Bragg-peak width of an oxide/nitride stack: the long-stack assumption

When the periods of a multilayer carry independent thickness errors, the position errors accumulate and the Bragg peaks broaden. For a stack of mean period Λ and rms period error s, the long-stack result is

FWHM = q²s²/Λ,

which grows as the square of the Bragg order. This page examines the word "long": where it enters, what the first correction is for a finite number of periods N, and what it does to a silicon oxide/silicon nitride stack with s = 0.5 nm.

Model and conventions

- N identical nitride layers sit in an oxide background at heights z_j, with z_(j+1) − z_j = Λ + ε_j. The errors ε_j lie in the oxide thickness. They are independent and Gaussian, with mean zero and rms s.
- Scattering is kinematic: every layer sees the same incident amplitude, and multiple scattering, absorption and refraction are left out. So are the top surface and the substrate.
- q is the wavevector transfer normal to the layers, in radians per length. All widths are full widths at half maximum in q, without instrumental broadening.
- Angle brackets average over independent realisations of the stack. The widths below belong to this mean intensity.

Because the nitride layers are identical, their form factor comes out of the sum. The peak shape near order n is then set by

S = (1/N) ⟨|Σ_j exp(iqz_j)|²⟩.

The form factor is held constant across a peak.

Step 1: coherence between two layers

Two layers m periods apart are separated by mΛ plus m independent errors. Each error contributes the Gaussian average ⟨exp(iqε)⟩ = exp(−q²s²/2), so the pair coherence has magnitude exp(−γm), with

γ = q²s²/2.

Near order n, write q = Q_n + θ/Λ with Q_n = 2πn/Λ. The phase factor of the pair is then exp(imθ). Within one peak, γ is held at its value at Q_n:

γ = 2π²n²s²/Λ².   (1)

Step 2: where the assumption enters

A stack of N layers contains N − m pairs at separation m, for each sign of the separation. Hence

S = 1 + 2 Σ_(m=1…N−1) (1 − m/N) exp(−γm) cos(mθ).   (2)

The long-stack assumption does two things to this sum: it replaces the factor (1 − m/N) by 1, and it extends the sum to infinity. The geometric series then gives

S∞ = sinh γ / (cosh γ − cos θ) ≈ 2γ/(γ² + θ²) for small γ and θ.

This is a Lorentzian with half width θ = γ, so its full width in q is 2γ/Λ = q²s²/Λ.

The coherence falls by a factor e over 1/γ periods. The replacement therefore requires N ≫ 1/γ, that is Nγ ≫ 1. A large N alone does not suffice, because γ depends on the order.

Step 3: the first correction

Keep the factor (1 − m/N) and set a = γ − iθ. The sum (2) has the closed form

S = Re{ coth(a/2) − [1 − exp(−Na)] / [2N sinh²(a/2)] }.   (3)

For Nγ ≫ 1, drop exp(−Na), whose magnitude is exp(−Nγ). For small a, use coth(a/2) ≈ 2/a and sinh²(a/2) ≈ a²/4. Then

S ≈ 2γ/(γ² + θ²) − (2/N)(γ² − θ²)/(γ² + θ²)².   (4)

The half-maximum point follows in three moves.

1. At the centre, θ = 0, the height is 2/γ − 2/(Nγ²). Half of it is (1/γ)[1 − 1/(Nγ)].
2. Near the old half-maximum point, set θ = γ(1 + x) with small x. The first term of (4) becomes (1/γ)(1 − x). The second term vanishes at θ = γ, so it contributes at order x/N and drops out here.
3. Equating the two gives x = 1/(Nγ).

The finite stack lowers the peak but leaves the intensity at θ = γ unchanged to this order. The half-maximum level therefore moves outwards, and

FWHM ≈ (2γ/Λ)[1 + 1/(Nγ)] = Q_n²s²/Λ + 2/(NΛ).   (5)

The first correction is an added width 2/(NΛ), the same for every order. Its relative size, 1/(Nγ), falls as 1/n².

Step 4: size in the oxide/nitride stack

Take a model stack with N = 128 periods, Λ = 40 nm and s = 0.5 nm. Each nitride layer is half a mean period thick. Its form factor at Q_n is then proportional to sin(πn/2)/n, which vanishes for even n, so the table lists odd orders.

The widths are in µm⁻¹. "Long" is q²s²/Λ, "corrected" is equation (5), and "full sum" is the half-maximum width found numerically from equation (2).

n | Nγ | long | corrected | full sum
1 | 0.395 | 0.154 | 0.545 | 1.16
3 | 3.55 | 1.39 | 1.78 | 1.98
5 | 9.87 | 3.86 | 4.25 | 4.31
7 | 19.3 | 7.56 | 7.95 | 8.00

The added width is 0.391 µm⁻¹ in every row. Relative to the long-stack width it is 28.1 % at order 3, 10.1 % at order 5 and 5.17 % at order 7.

Order 1 is a different case. There 1/γ is 324 periods, more than the stack contains. The condition Nγ ≫ 1 fails, and equation (5) gives 0.470 of the full-sum width. The peak is limited mainly by the size of the stack: with s = 0, equation (2) becomes sin²(Nθ/2)/[N sin²(θ/2)], whose width for this N is 1.09 µm⁻¹. The thickness errors raise that by 6.53 %.

The added term and the long-stack width are equal at Nγ = 1, which equation (1) turns into

n = Λ/(πs√(2N)) = 1.59 for this stack.

This marks the changeover between the two regimes. Equation (5) needs orders well above it.

The plot below shows the peak width against Bragg order for N = 128, Λ = 40 nm and s = 0.5 nm, with the two formulas drawn as continuous functions of n. At order 1 the full-sum width lies just above that of the error-free stack and well above both formulas. At orders 5 and 7 it nearly coincides with equation (5), and the long-stack curve draws close to both on this logarithmic scale.

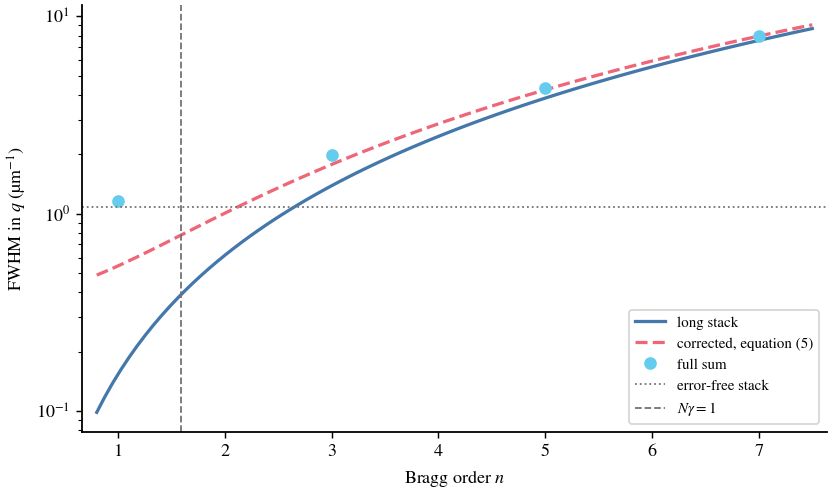

What this means when you extract s

Inverting the long-stack formula for a single peak gives s_app = √(FWHM·Λ)/Q_n. By equation (5) this exceeds the true error:

s_app ≈ s √[1 + 1/(Nγ)].

With the full-sum width at order 3, the model stack returns s_app = 0.597 nm instead of 0.5 nm.

Two orders remove the bias to first order, because the added term cancels in the difference:

FWHM(n₂) − FWHM(n₁) = 4π²(n₂² − n₁²)s²/Λ³.

Applied to the full-sum widths at orders 5 and 7, this returns s = 0.499 nm.

Equivalently, plot FWHM against n². In the range Nγ ≫ 1 with γ ≪ 1, the slope is 4π²s²/Λ³ and the intercept is 2/(NΛ). Do not replace this intercept by the width of an error-free stack, which is 5.57/(NΛ) here. The two belong to opposite limits of Nγ, and adding the error-free width to q²s²/Λ would overcorrect the high orders.